# How narrow can a symmetric slab make its TE$_0$ mode?

A lossless, nonmagnetic core of thickness $h$ and refractive index $n_1$ fills $|x|<h/2$. Cladding of index $n_2<n_1$ fills the rest of space. The TE field is $E_y(x)\,e^{i(\beta z-\omega t)}$, the vacuum wavelength is $\lambda$, and $k_0=2\pi/\lambda$. The quantity to minimise over $h$, at fixed $\lambda$, $n_1$ and $n_2$, is the effective width

$$W=h+\frac{2}{\gamma},\qquad \gamma=\sqrt{\beta^2-k_0^2n_2^2}.$$

## Step 1. Reduce the slab to one mode and one angle

TE$_0$ is even and has no node, so the half-space $x\ge 0$ suffices:

$$E_y=A\cos\kappa x\ \ (0\le x<h/2),\qquad E_y=A\cos u\;e^{-\gamma(x-h/2)}\ \ (x>h/2),$$

with $\kappa=\sqrt{k_0^2n_1^2-\beta^2}$ and $u=\kappa h/2$. The absence of a node and the decay outside require $0<u<\pi/2$.

**Predict:** $E_y$ is already continuous at $x=h/2$. What does continuity of its slope add?

It gives $\gamma=\kappa\tan u$. The definitions of $\kappa$ and $\gamma$ also give

$$\kappa^2+\gamma^2=K^2,\qquad K=k_0\sqrt{n_1^2-n_2^2}.$$

Together these two relations yield

$$\kappa=K\cos u,\qquad \gamma=K\sin u,\qquad Kh=\frac{2u}{\cos u}.$$

The last expression rises from 0 to infinity as $u$ runs from 0 to $\pi/2$, because its derivative $2(\cos u+u\sin u)/\cos^2u$ is positive. Each thickness therefore has one angle, and each angle has one thickness. This is the smallest model: one mode described by one number.

## Step 2. See what the width measures

**Predict:** how is $W$ related to the integral of $E_y^2$ over all $x$?

The core contributes $A^2(h/2+\sin u\cos u/\kappa)$, which equals $A^2(h/2+\sin^2u/\gamma)$ because $\kappa=\gamma/\tan u$. The two claddings contribute $A^2\cos^2u/\gamma$. The sum is

$$\int_{-\infty}^{\infty}E_y^2\,dx=\frac{A^2}{2}\left(h+\frac2\gamma\right)=\frac{A^2W}{2}.$$

At a fixed value of this integral, a smaller $W$ means a larger peak field $A$.

## Step 3. Write the width in closed form

Inserting the results of Step 1 gives

$$KW=\frac{2u}{\cos u}+\frac{2}{\sin u}.$$

**Predict:** what happens to $KW$ at the two ends of the range of $u$?

For a thin core, $u\to0$ and the second term diverges, because the tails become long. For a thick core, $u\to\pi/2$ and the first term diverges, because the core itself is wide. A minimum lies between these ends.

## Step 4. Find the minimum

Differentiation gives

$$\frac{d(KW)}{du}=\frac{2\cos u}{\sin^2u}\left(\tan^2u+u\tan^3u-1\right).$$

**Predict:** how many times can the bracket vanish?

Once. On $0<u<\pi/2$ the sum $\tan^2u+u\tan^3u$ increases from 0 to infinity, so it passes 1 at a single angle $u_*$:

$$\tan^2u_*+u_*\tan^3u_*=1.$$

At $u=\pi/6$ the bracket is negative, and at $u=\pi/4$ it equals $\pi/4$. The root lies between these angles, at $u_*=$ 0.6775 rad.

Write $t=\tan u_*$. The condition gives $u_*=(1-t^2)/t^3$, and substitution into $KW$ gives

$$KW_{\min}=\frac{2}{\cos u_*}\left(\frac{1-t^2}{t^3}+\frac1t\right)=\frac{2\cos^2u_*}{\sin^3u_*}.$$

The numerical result is

- $Kh_*=$ 1.74 at the minimum;
- $KW_{\min}=$ 4.93.

Since $h$ grows with $u$, the sign of the derivative settles the direction of change. Below $h_*$, making the core thinner widens the mode as measured by $W$. Above $h_*$, making it thinner narrows the mode.

The scaled width $KW$ is plotted against the scaled core thickness $Kh$, together with the parts that the core and the tails contribute to it. As the core thickens, the tail part falls faster than the core part grows until $Kh_*=$ 1.74, the marked thickness. Beyond it the growth of the core wins, and $KW$ rises again.

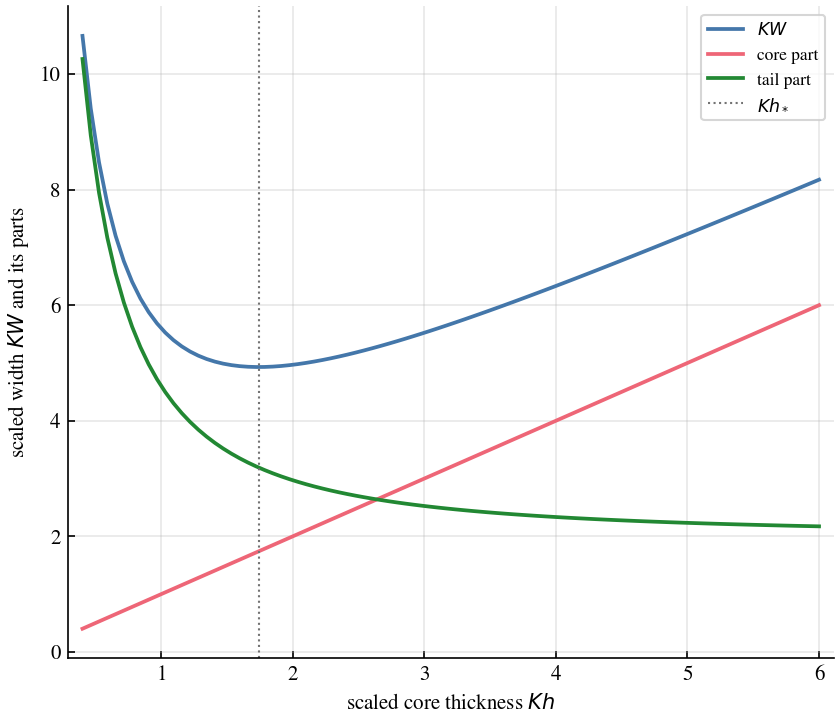

## Step 5. Put in numbers

Take a model of a silicon nitride core in silica at a vacuum wavelength of 780 nm, with assumed indices $n_1=$ 2.0 and $n_2=$ 1.45. The lengths below belong to this model.

Two angles give closed forms without any root search:

- $u=\pi/6$: $Kh=2\pi/(3\sqrt3)$ and $KW=2\pi/(3\sqrt3)+4$.
- $u=\pi/4$: $Kh=\pi/\sqrt2$ and $KW=\pi/\sqrt2+2\sqrt2$.

**Predict:** will either of them beat the width at $u_*$?

| Angle | $Kh$ | $KW$ | $h$ (nm) | $W$ (nm) |
|---|---:|---:|---:|---:|
| $\pi/6$ | 1.21 | 5.21 | 109 | 469 |
| $u_*$ | 1.74 | 4.93 | 157 | 444 |
| $\pi/4$ | 2.22 | 5.05 | 200 | 455 |

Neither does: the middle row has the smallest width.

## Step 6. Compare with the general statement

The formula for $KW$ contains $u$ alone. The indices and the wavelength enter through $K$, so for every slab that meets the opening premises

$$W_{\min}=\frac{C}{k_0\sqrt{n_1^2-n_2^2}},\qquad k_0h_*\sqrt{n_1^2-n_2^2}=V_*,$$

with $C=$ 4.93 and $V_*=$ 1.74.

For a check that does not use the angle formula for $W$, solve for the mode index $N=\beta/k_0$ at a chosen thickness:

$$\sqrt{n_1^2-N^2}\,\tan\!\left(\frac{k_0h}{2}\sqrt{n_1^2-N^2}\right)=\sqrt{N^2-n_2^2}.$$

The TE$_0$ root then gives $\gamma=k_0\sqrt{N^2-n_2^2}$ and $W=h+2/\gamma$.

**Predict:** starting from $h_*$, does halving the core narrow the mode? Does doubling it?

| Thickness | $N$ | $W$ (nm) |
|---|---:|---:|
| $h_*/2$ | 1.546 | 541 |
| $h_*$ | 1.688 | 444 |
| $2h_*$ | 1.845 | 531 |

Both changes widen it, and the middle row reproduces $W_{\min}$ from Step 5.

Now lower the core index to an assumed 1.6, keeping the cladding and the wavelength. The optimum thickness becomes 319 nm, and the mode-index equation gives a width of 905 nm. Both lengths have grown, while the product $KW$ is 4.93, the same constant $C$ as before.

## Step 7. One last prediction

The time-averaged guided power density is $\beta E_y^2/(2\omega\mu_0)$ for real $E_y$, so the power fractions follow from the integrals of Step 2.

**Predict:** what fraction $\eta$ of the power travels in the core when $W$ is smallest?

In general, $\eta=1-2\cos^2u/(\gamma W)$. At the minimum, Steps 1 and 4 give $h_*/W_{\min}=u_*t^3=1-t^2$, so $2/(\gamma W_{\min})=t^2$. Hence

$$\eta_*=1-\cos^2u_*\tan^2u_*=\cos^2u_*,$$

which is 60.7 percent. Like $C$ and $V_*$, this fraction is the same for every slab covered by the premises.